**One mode and one frequency step: the small-signal response of a silicon microdisk modulator**

An index-modulated resonator acts on light in two ways: it changes the energy dissipated inside the disk, and it stores or releases energy while the field adjusts. Together these fix the modulation response. One optical mode and one sudden shift of its resonance are enough to obtain that response in closed form.

**1. Model and conventions**

The disk has one mode, coupled to one waveguide that carries light past it in one direction. There is no backscattering into a second mode. The laser has constant power and constant angular frequency ω. Fields carry the time factor exp(+iωt).

The symbols are:

- gi: amplitude decay rate from loss inside the disk
- ge: amplitude decay rate from coupling to the waveguide
- g = gi + ge: total amplitude decay rate
- D = ω − ω₀: detuning of the laser from the unmodulated resonance ω₀
- δ(t): shift of the resonance frequency caused by the index change

Both decay rates are positive and stay constant during modulation. All rates, detunings and shifts are angular quantities. Because g describes amplitude, stored energy decays at 2g, and the loaded quality factor is Q = ω₀/(2g).

Let A be the mode amplitude in the frame of the laser, with |A|² the stored energy, and let S be the incident amplitude, with |S|² the incident power. The mode equation and the output amplitude are

dA/dt = −[g + i(D − δ)]A + √(2ge) S,
S_out = S − √(2ge) A.

The scaled amplitude u = √(2ge) A/S simplifies both:

du/dt = −[g + i(D − δ)]u + 2ge,
T = |1 − u|².

Here T is the output power divided by the incident power. Without modulation, u₀ = 2ge/(g + iD), which gives

T₀ = 1 − 4 gi ge/(g² + D²).

**2. The general statement**

Multiplying the equation for u by the conjugate of u and adding the complex conjugate gives an energy balance:

1 − T = [2gi |u|² + d|u|²/dt]/(2ge).

The first term is dissipation and the second is the change of stored energy. This balance holds for any δ(t), large or small.

Now let δ(t) be small and keep first-order terms. The deviation u₁ obeys

du₁/dt = −(g + iD)u₁ + iδ(t)u₀.

With zero initial deviation, the Laplace transform, defined by the kernel exp(−st) on t from 0 to ∞, turns this into

u₁(s) = i u₀ δ(s)/(s + g + iD).

The first-order change of |u|² is the sum of u₀*u₁ and its conjugate counterpart, in which i changes sign but s does not:

(|u|²)₁ = i|u₀|² δ(s) [1/(s + g + iD) − 1/(s + g − iD)]
= 2D|u₀|² δ(s)/[(s + g)² + D²].

The energy balance multiplies this by −(s + 2gi)/(2ge). With |u₀|² = 4ge²/(g² + D²), the transfer function H(s) = T₁(s)/δ(s) is

H(s) = −4 ge D (s + 2gi)/{(g² + D²)[(s + g)² + D²]}.

Its static value is

H(0) = −8 gi ge D/(g² + D²)².

This equals the slope of the static transmission with respect to the resonance frequency. For D ≠ 0, division gives the general statement:

**H(s)/H(0) = (1 + s/(2gi)) (g² + D²)/[(s + g)² + D²].**

The poles at s = −g ± iD come from the field in the mode. The zero at s = −2gi comes from the energy balance, and its position is set by the intrinsic loss.

**3. The smallest model: one sudden step**

Let the resonance be unmodulated for t < 0 and shifted by a constant δ for t > 0. The mode equation then has constant coefficients after the step. With p = g + i(D − δ), its solution is

u(t) = 2ge/p + (u₀ − 2ge/p) exp(−pt),
T(t) = |1 − u(t)|².

This solves the model for a step of any size. It starts at u₀ and ends at the steady state of the shifted resonance.

To compare it with the general statement, differentiate T(t) with respect to δ at δ = 0. The result is H(0) r(t), where

r(t) = 1 − exp(−gt) [cos(Dt) + C sin(Dt)],
C = [(gi − ge)g − D²]/(2 gi D).

The function r(t) is the normalised step response. It starts at 0 and tends to 1.

A unit step has the transform 1/s, so the transfer function follows from s times the transform of r(t):

s ∫₀^∞ r(t) exp(−st) dt = 1 − s(s + g + CD)/[(s + g)² + D²].

Over the common denominator, the numerator is

g² + D² + s(g − CD).

Inserting C gives

g − CD = [2gi g − (gi − ge)g + D²]/(2gi) = (g² + D²)/(2gi).

The numerator is therefore (g² + D²)(1 + s/(2gi)), and the step model reproduces the general statement for every gi, ge and nonzero D.

The early response shows what the zero does. The initial slope of r(t) is (g² + D²)/(2gi). The first-order change in stored energy starts as t², so its rate of change starts as t. Through the energy balance, that rate produces the linear start of the output power.

**4. Numbers for an undercoupled disk**

Take a loaded Q of 8000 and a resonance at a vacuum wavelength of 1550 nm. Then

g = πc/(λ₀Q) = 76.0 ns⁻¹,

where λ₀ is that wavelength. In ordinary frequency, g/(2π) = 12.1 GHz, and the amplitude decay time 1/g is 13.2 ps.

The loaded Q fixes the sum of the decay rates but not their split. The model uses an assumed ratio gi/g = 0.7, so ge/g = 0.30. Since gi > ge, the disk is undercoupled. The results below belong to this model disk.

Place the laser above the resonance where the static slope has its largest magnitude. The derivative of D/(g² + D²)² is proportional to g² − 3D², so this point is D = g/√3. Here D/(2π) = 6.98 GHz and T₀ = 0.370. To first order, raising the resonance by 1 GHz changes the static transmission by −0.0451. The sign is negative because the resonance moves toward the laser.

The next table compares the step solution with its small-step limit. The two middle columns give [T(t) − T₀]/[H(0)δ] for steps δ/(2π) of 1 GHz and 0.1 GHz.

| Time (ps) | Step of 1 GHz | Step of 0.1 GHz | r(t) |
|---|---|---|---|
| 5 | 0.3136 | 0.3194 | 0.3201 |
| 10 | 0.5427 | 0.5583 | 0.5600 |
| 20 | 0.8164 | 0.8433 | 0.8461 |
| 40 | 0.9840 | 1.0033 | 1.0048 |

Summed over the four times, the absolute deviation from r(t) is 0.074 for the larger step and 0.0067 for the smaller one. The smaller step lies closer to the general statement by this measure.

**5. From the step to a sinusoidal drive**

For a small sinusoidal shift of angular frequency Ω, set s = iΩ after the transient has decayed. The normalised amplitude of the power modulation is

|H(iΩ)/H(0)| = √[1 + Ω²/(4gi²)] (g² + D²)/√[(g² + D² − Ω²)² + 4g²Ω²].

Define the bandwidth as the frequency at which this amplitude equals 1/√2. Squaring the condition and writing y = Ω² and G = g² + D² gives

y² + by − G² = 0,
b = 2(g² − D²) − G²/(2gi²).

The product of the two roots is −G², so one root is positive and the other is negative. The bandwidth is therefore

Ω_B = √[−b/2 + √(b²/4 + G²)].

For the undercoupled model disk, Ω_B/(2π) = 15.3 GHz.

**6. What a static measurement leaves open**

Exchange the values of gi and ge. The static transmission stays the same at every detuning, because it contains the rates through their product and their sum. The loaded Q and H(0) also stay the same. The zero, however, moves from −2gi to −2ge, expressed in the rates of the original disk.

The exchanged disk is overcoupled. Its smaller intrinsic loss makes the factor √[1 + Ω²/(4gi²)] larger at every Ω > 0, while the pole factor is unchanged. The table gives |H(iΩ)/H(0)| for both model disks at the same detuning.

| Drive frequency (GHz) | Undercoupled | Rates exchanged |
|---|---|---|
| 5 | 0.975 | 1.14 |
| 10 | 0.871 | 1.28 |
| 20 | 0.574 | 1.09 |
| 40 | 0.293 | 0.640 |

The bandwidth of the exchanged disk is 35.8 GHz, compared with 15.3 GHz for the undercoupled disk. Within this model, the static transmission curve therefore does not determine the modulation bandwidth: one must also know which of the two decay rates is intrinsic.

How does the modulation response change with drive frequency when the intrinsic and coupling rates trade places? The plot shows |H(iΩ)/H(0)| for gi/g = 0.7 (undercoupled) and gi/g = 0.30 (rates exchanged), with Q = 8000, λ₀ = 1550 nm and D = g/√3 held fixed. The undercoupled curve falls from the start, whereas the exchanged one first rises above its static value and crosses the bandwidth level 1/√2 only at 35.8 GHz instead of 15.3 GHz.

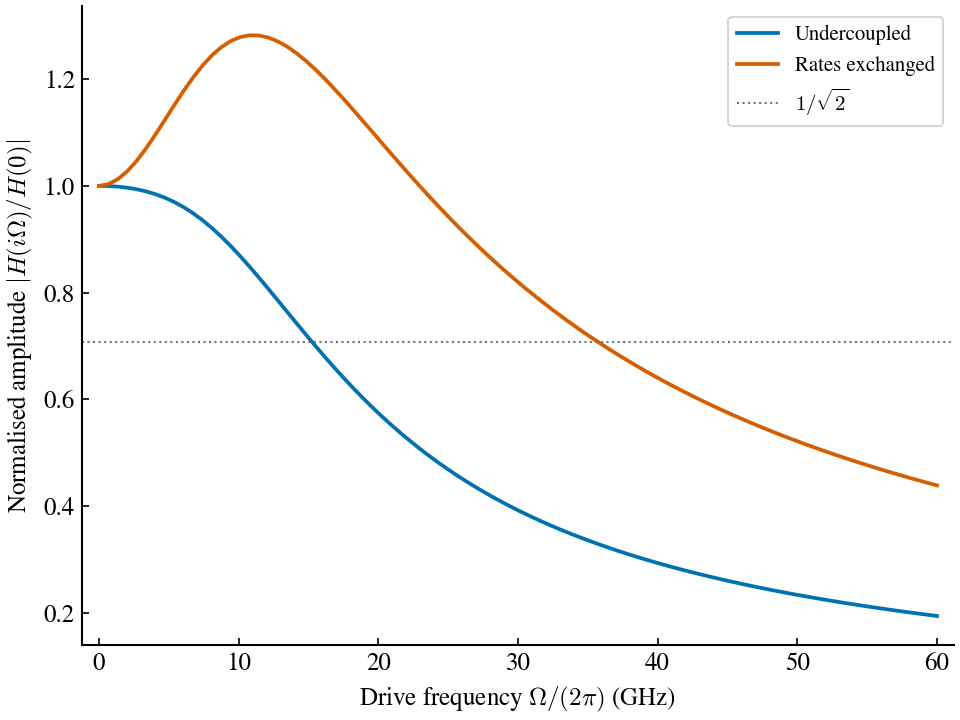

**7. Procedure for a modulator calculation**

1. Convert the loaded Q to the amplitude rate g = ω₀/(2Q).
2. Split g into gi and ge, and identify which is which.
3. Choose a nonzero detuning D and calculate H(0) for the static modulation slope.
4. Use r(t) for a small step, or H(iΩ)/H(0) for a small sinusoidal shift.
5. For a finite step, use T(t) = |1 − u(t)|² from the solution in section 3.

These steps rest on one mode, constant decay rates and constant laser input. Steps 3 and 4 also use the first-order expansion in δ; step 5 does not.